\section*{Scallop sizes on a pad of conserved area}

\textbf{Lecturer:} Liquid solder on a metal pad leaves a layer of intermetallic scallops. Seen from above, scallop $i$ covers a footprint, and I define its radius $R_i$ by setting the footprint area equal to $\pi R_i^2$.

\textbf{Student:} The footprints press against one another. They are not circles.

\textbf{Lecturer:} The definition does not need circles. It turns each area into a length. Here are the premises. There are $N(t)$ scallops, enough to describe by a continuous distribution. None are born and none merge, and a scallop disappears when its radius reaches zero. Each radius obeys
\begin{equation}
\frac{dR}{dt}=K(t)\left(\frac{1}{R_c(t)}-\frac{1}{R}\right),\qquad K(t)>0 .
\label{eq:rate}
\end{equation}
The factor $K$ may change with time but is the same for all scallops. The summed footprint area is conserved. Angle brackets denote an average in which each living scallop counts once.

\subsection*{Problem 1: The radius that neither grows nor shrinks}

\textit{Show that conservation of the summed area fixes $R_c=\langle R\rangle$.}

\textbf{Student:} I would have guessed the root-mean-square radius, since area is what is conserved.

\textbf{Lecturer:} Differentiate the area and see which average appears. Between two disappearances,
\begin{equation}
\frac{d}{dt}\sum_i \pi R_i^2
=2\pi\sum_i R_i\frac{dR_i}{dt}
=2\pi K\sum_i\left(\frac{R_i}{R_c}-1\right)
=2\pi K N\left(\frac{\langle R\rangle}{R_c}-1\right).
\label{eq:area}
\end{equation}

\textbf{Student:} The factor $R_i$ from the area cancels the $1/R_i$ in the rate. That leaves a first power, so the plain mean appears.

\textbf{Lecturer:} Yes. The right side vanishes when $R_c=\langle R\rangle$, and for no other value.

\textbf{Student:} What about the moment when a scallop disappears? The sum loses a term.

\textbf{Lecturer:} The lost term is $\pi R^2$ at $R=0$, which is zero. The area does not jump. From here on I write $m(t)=\langle R\rangle$ and use $R_c=m$.

\subsection*{Problem 2: An equation for a fixed shape}

\textit{Let $u=R/m$, and let $H(u)$ be the fraction of living scallops whose scaled radius exceeds $u$. Suppose $H$ is continuous and has stopped changing with time. Find the equation it obeys.}

\textbf{Lecturer:} Start with one scallop. The quotient rule and the rate give
\begin{equation}
\frac{du}{dt}=\frac{1}{m}\frac{dR}{dt}-\frac{u}{m}\frac{dm}{dt}
=\frac{K}{m^2}\,w(u),\qquad
w(u)=1-\frac1u-\gamma u,\qquad
\gamma=\frac{m}{K}\frac{dm}{dt}.
\label{eq:w}
\end{equation}

\textbf{Student:} So a scallop can grow in micrometres and still shrink in $u$.

\textbf{Lecturer:} It does so whenever $1-1/u$ is positive but smaller than $\gamma u$. Now consider rank. The rate depends on $R$ and $t$ alone, so two scallops of different radius cannot overtake each other. Follow one scallop: the number of scallops larger than it stays constant. That number is $N(t)H(u(t))$.

\textbf{Student:} But $N$ falls with time. How fast?

\textbf{Lecturer:} The conserved area is $\pi N m^2\langle u^2\rangle$. For a fixed shape $\langle u^2\rangle$ is constant, and therefore
\begin{equation}
N m^2=\text{constant},\qquad
\frac1N\frac{dN}{dt}=-\frac2m\frac{dm}{dt}=-2\gamma\,\frac{K}{m^2}.
\label{eq:N}
\end{equation}
Setting the time derivative of $N H(u(t))$ to zero and dividing by $NK/m^2$ gives
\begin{equation}
w(u)\,H'(u)=2\gamma H(u),\qquad H(0)=1 .
\label{eq:H}
\end{equation}

\textbf{Student:} You treat $\gamma$ as a number, but you defined it through functions of time.

\textbf{Lecturer:} Write the equation as
\begin{equation}
\left(1-\frac1u\right)H'=\gamma\,(2H+uH').
\end{equation}
The functions of $u$ are fixed. If $\gamma$ took two different values at two times, subtraction would give $2H+uH'=0$, hence $H\propto u^{-2}$. That is unbounded near $u=0$, while a fraction cannot exceed one. So $\gamma$ is constant.

\textbf{Student:} Could it be zero or negative?

\textbf{Lecturer:} A negative $\gamma$ would make $N$ rise, and no scallops are born. With $\gamma=0$ the equation gives $H'=0$ for $u\neq1$, and a continuous $H$ would equal one at every size, which leaves no room for finite scallops. Hence $\gamma>0$.

\subsection*{Problem 3: Which growth constant?}

\textit{Sort the solutions by $\gamma$. Show what finite area excludes, and state what further premise singles out one shape.}

\textbf{Lecturer:} Insert $w$ into the equation for $H$:
\begin{equation}
\frac{H'}{H}=-\frac{2\gamma u}{\gamma u^2-u+1}.
\label{eq:log}
\end{equation}
The denominator has discriminant $1-4\gamma$, so the value $\gamma=1/4$ separates two cases.

\textbf{Student:} Take $\gamma>1/4$ first. The denominator never vanishes, so there is no largest scallop.

\textbf{Lecturer:} Then look at large $u$. Adding $2/u$ to both sides gives
\begin{equation}
\frac{d}{du}\ln\!\left(u^2H\right)=\frac{2(1-u)}{u(\gamma u^2-u+1)} .
\label{eq:tail}
\end{equation}
For large $u$ the right side falls as $u^{-2}$, which is integrable. So $u^2H$ tends to a positive constant. With the density $g=-H'$, integration by parts gives
\begin{equation}
\int_0^U u^2 g\,du=-U^2H(U)+2\int_0^U uH\,du .
\end{equation}
The first term stays bounded and the second grows as $\ln U$. The mean footprint area would be infinite, so a finite conserved area excludes $\gamma>1/4$.

\textbf{Student:} And for $\gamma<1/4$ there are two roots. I expect those to fail as well.

\textbf{Lecturer:} They do not. Call the roots $u_1<u_2$. They satisfy $u_1+u_2=u_1u_2=1/\gamma$ and $1<u_1<2<u_2$. Partial fractions give
\begin{equation}
H=\left(1-\frac{u}{u_1}\right)^{p}\left(1-\frac{u}{u_2}\right)^{-(p+2)},\qquad
p=\frac{2(u_1-1)}{2-u_1},\qquad 0\le u\le u_1 .
\label{eq:family}
\end{equation}
Since $p>0$, this falls to zero at $u_1$. A fraction above a size cannot rise again, so $H=0$ beyond $u_1$.

\textbf{Student:} Surely such a shape breaks the condition $\langle u\rangle=1$.

\textbf{Lecturer:} Test one. Take $\gamma=2/9$, for which $u_1=3/2$, $u_2=3$ and $p=2$:
\begin{equation}
H_b=\frac{(1-2u/3)^2}{(1-u/3)^4},\qquad
\langle u\rangle=\int_0^{3/2}H_b\,du=1 .
\label{eq:rival}
\end{equation}
The mean follows from $\int u g\,du=\int H\,du$ and the substitution $t=1-u/3$, which turns the integral into $3\int_{1/2}^{1}(2t-1)^2t^{-4}\,dt=1$.

\textbf{Student:} Then conserved area does not give one limiting distribution. It gives a family!

\textbf{Lecturer:} Correct, and so a further premise has to be stated. I require the limiting shape to have an infinitely smooth upper edge: all derivatives of $H$ must be continuous where it reaches zero. Near $u_1$ the family behaves as $(u_1-u)^p$ with finite $p$. If $p$ is an integer, the $p$-th derivative jumps at the edge. If it is not, a derivative of order above $p$ diverges there. Either way the shape is excluded.

\textbf{Student:} That leaves $\gamma=1/4$, provided its own edge passes the same test.

\textbf{Lecturer:} We solve for it next and then apply the test.

\subsection*{Problem 4: The distribution}

\textit{Solve for $H$ and $g$ at $\gamma=1/4$, and check the smoothness of the upper edge.}

\textbf{Lecturer:} The two roots have merged at $u=2$, because $u^2/4-u+1=(2-u)^2/4$. Thus
\begin{equation}
\frac{H'}{H}=-\frac{2u}{(2-u)^2}.
\label{eq:quarter}
\end{equation}
Use the variable
\begin{equation}
y=\frac{u}{2-u},\qquad u=\frac{2y}{1+y},\qquad \frac{dy}{du}=\frac{2}{(2-u)^2}=\frac{(1+y)^2}{2}.
\label{eq:y}
\end{equation}
It runs from zero to infinity as $u$ runs from zero to 2.

\textbf{Student:} Then the factor $2/(2-u)^2$ is absorbed, and
\begin{equation}
\frac{d\ln H}{dy}=-u=-2+\frac{2}{1+y}.
\end{equation}

\textbf{Lecturer:} Integrate from $y=0$, where $H=1$:
\begin{equation}
H=(1+y)^2e^{-2y}=\frac{4}{(2-u)^2}\exp\!\left(2-\frac{4}{2-u}\right),\qquad 0\le u<2 .
\label{eq:Hfinal}
\end{equation}
The second form uses $1+y=2/(2-u)$. The density follows from $g=-H'=2uH/(2-u)^2$:
\begin{equation}
g(u)=\frac{8e^2u}{(2-u)^4}\exp\!\left(-\frac{4}{2-u}\right)\quad(0<u<2),\qquad g(u)=0\quad(u\ge2).
\label{eq:g}
\end{equation}

\textbf{Student:} The factor $(2-u)^{-4}$ blows up at the edge. You asked for a smooth one.

\textbf{Lecturer:} Look at it in $y$. Each derivative with respect to $u$ equals $\frac12(1+y)^2$ times a derivative with respect to $y$. So every derivative of $H$ is a polynomial in $y$ times $e^{-2y}$. It tends to zero as $y\to\infty$, which is the edge $u=2$. The exponential overcomes every power, and $H$ joins the zero beyond smoothly.

The density for $\gamma=2/9$ drops to zero with a corner at $u=3/2$, whereas $g(u)$ for $\gamma=1/4$ flattens out as it approaches its edge at $u=2$. Both are plotted against the scaled radius $u=R/m$, the first as $-H_b'$ up to its edge and zero beyond.

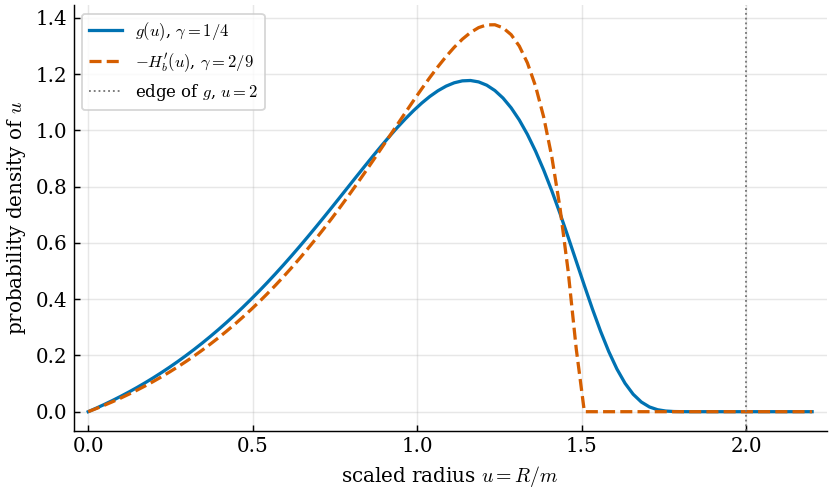

\textbf{Student:} And the prefactor $8e^2$ was not adjusted to normalise $g$?

\textbf{Lecturer:} It came from $H(0)=1$, which says that all living scallops are larger than zero. Since $H$ vanishes at the upper edge, the integral of $g$ is $H(0)-H(2)=1$.

\subsection*{Problem 5: Averages and growth}

\textit{Find $\langle u\rangle$, $\langle u^2\rangle$ and the growth law of the mean radius.}

\textbf{Lecturer:} With $du=2\,dy/(1+y)^2$, the square in $H$ cancels:
\begin{equation}
\langle u\rangle=\int_0^2H\,du=\int_0^\infty2e^{-2y}\,dy=1 .
\end{equation}
This agrees with the definition of $u$. For the second moment,
\begin{equation}
\langle u^2\rangle=\int_0^2 2uH\,du
=8\int_0^\infty\frac{y}{1+y}e^{-2y}\,dy
=4-8e^2E_1(2),\qquad
E_1(2)=\int_2^\infty\frac{e^{-x}}{x}\,dx .
\label{eq:second}
\end{equation}
The last step writes $y/(1+y)=1-1/(1+y)$ and sets $x=2(1+y)$. The value is $\langle u^2\rangle=1.109$, so the standard deviation of $u$ is $0.331$.

\textbf{Student:} Something bothers me about growth. A scallop of mean size has $dR/dt=0$. How can the mean grow?

\textbf{Lecturer:} Because the population changes. Small scallops disappear and leave the average. Let us check the constant by direct counting. The sum of the radii is $Nm$. A disappearing scallop takes no radius with it, so the sum changes through the rates of the living:
\begin{equation}
\frac{d(Nm)}{dt}=N\left\langle\frac{dR}{dt}\right\rangle
=\frac{NK}{m}\left(1-\left\langle\frac1u\right\rangle\right).
\label{eq:sumR}
\end{equation}

\textbf{Student:} And $N\propto m^{-2}$ makes $Nm\propto m^{-1}$, so the left side is $-N\,dm/dt=-\gamma NK/m$.

\textbf{Lecturer:} Comparing the two gives $\langle1/u\rangle=1+\gamma$. Now compute the average independently. In $y$ the number density is $-dH/dy=2y(1+y)e^{-2y}$, and
\begin{equation}
\left\langle\frac1u\right\rangle=\int_0^\infty(1+y)^2e^{-2y}\,dy=\frac54 .
\label{eq:inverse}
\end{equation}

\textbf{Student:} So $\gamma=1/4$ comes back. The sum of the radii falls, but the number falls faster.

\textbf{Lecturer:} The growth law is then
\begin{equation}
m\frac{dm}{dt}=\frac{K(t)}{4},\qquad
m^2(t)=m^2(0)+\frac12\int_0^tK(t')\,dt' .
\label{eq:growth}
\end{equation}
If $K$ is constant, $m^2$ grows linearly. If $K=k/m$ with constant $k$, then $m^2\,dm/dt=k/4$ and $m^3$ grows linearly. The shape $g(u)$ is the same in both cases, because $K$ dropped out of its equation.

\subsection*{Problem 6: Etched top-view counts}

\textit{A model Sn-Ag-Cu joint on Cu has been etched free of solder. A top-view field of area $S=3200$ $\mu$m$^2$ contains $400$ scallops with mean radius $1.5$ $\mu$m. These readings and the counts in the table are made up for this exercise. Compare the counts with $g(u)$, check the mean radius against the field area, and predict the count at a later stage.}

\textbf{Student:} I would evaluate $g$ at the middle of each bin and multiply by the width.

\textbf{Lecturer:} We have $H$ in closed form, so no such approximation is needed. A bin from $u_a$ to $u_b$ has probability $P=H(u_a)-H(u_b)$ and expected count $NP$. Treat the measured mean as the true $\langle R\rangle$ and the scallops as independent draws from $g$. The standard deviation of a count is then $\sqrt{NP(1-P)}$. The bin edges $u=1/2,\,1,\,3/2$ correspond to $y=1/3,\,1,\,3$.

\begin{center}
\begin{tabular}{ccccc}
$u$ & $R$ ($\mu$m) & expected & std.\ dev. & counted\\
\hline
0 to 1/2 & 0 to 0.750 & 34.9 & 5.6 & 41\\
1/2 to 1 & 0.750 to 1.50 & 148.6 & 9.7 & 139\\
1 to 3/2 & 1.50 to 2.25 & 200.7 & 10.0 & 202\\
3/2 to 2 & 2.25 to 3 & 15.9 & 3.9 & 18
\end{tabular}
\end{center}

\textbf{Student:} Every count lies within two standard deviations of its expected value. But would the shape with $\gamma=2/9$ do just as well?

\textbf{Lecturer:} Look at the last row. That shape ends at $u=3/2$ and predicts no scallop there. The table has $18$. With the measured mean taken as the true one, these counts rule it out.

\textbf{Student:} Suppose I drop random points on the image and record the scallop under each. That should give the same fractions with less work.

\textbf{Lecturer:} It gives different ones. A point hits a scallop with probability proportional to its footprint, so the density becomes $u^2g/\langle u^2\rangle$. For the last bin,
\begin{equation}
\frac{1}{\langle u^2\rangle}\int_{3/2}^{2}u^2g\,du=0.0874,
\qquad\mbox{whereas}\qquad
\int_{3/2}^{2}g\,du=0.0397.
\label{eq:points}
\end{equation}
The counts in the table give each scallop one entry, so they belong with $g$.

\textbf{Student:} What does the field area add?

\textbf{Lecturer:} A check on the second moment. Assume that the footprints fill the field, with channels of zero width. Then $S=\pi N m^2\langle u^2\rangle$, and
\begin{equation}
m=\sqrt{\frac{S}{\pi N\langle u^2\rangle}}=1.515\ \mu\mbox{m}.
\label{eq:meanfromcount}
\end{equation}
This differs from the measured mean by $1.0$ per cent.

\textbf{Student:} And the later stage? I need $K$ for that, and nobody gave it to me.

\textbf{Lecturer:} You need it to predict the time, but not to relate count and size. Suppose a second field of equal area, in the same fixed-shape regime, has a mean radius of $2.4$ $\mu$m, again a made-up reading. Since $Nm^2$ is constant,
\begin{equation}
N_2=N\left(\frac{m}{m_2}\right)^2=156.
\label{eq:later}
\end{equation}

\textbf{Student:} So $244$ scallops have disappeared per field, and the survivors cover the area they left. In the scaled radius, the expected fractions in the four bins are unchanged.

\textbf{Lecturer:} Yes. The bin edges in micrometres move out in proportion to the mean, while $g(u)$ keeps its form and its cutoff at twice the mean radius.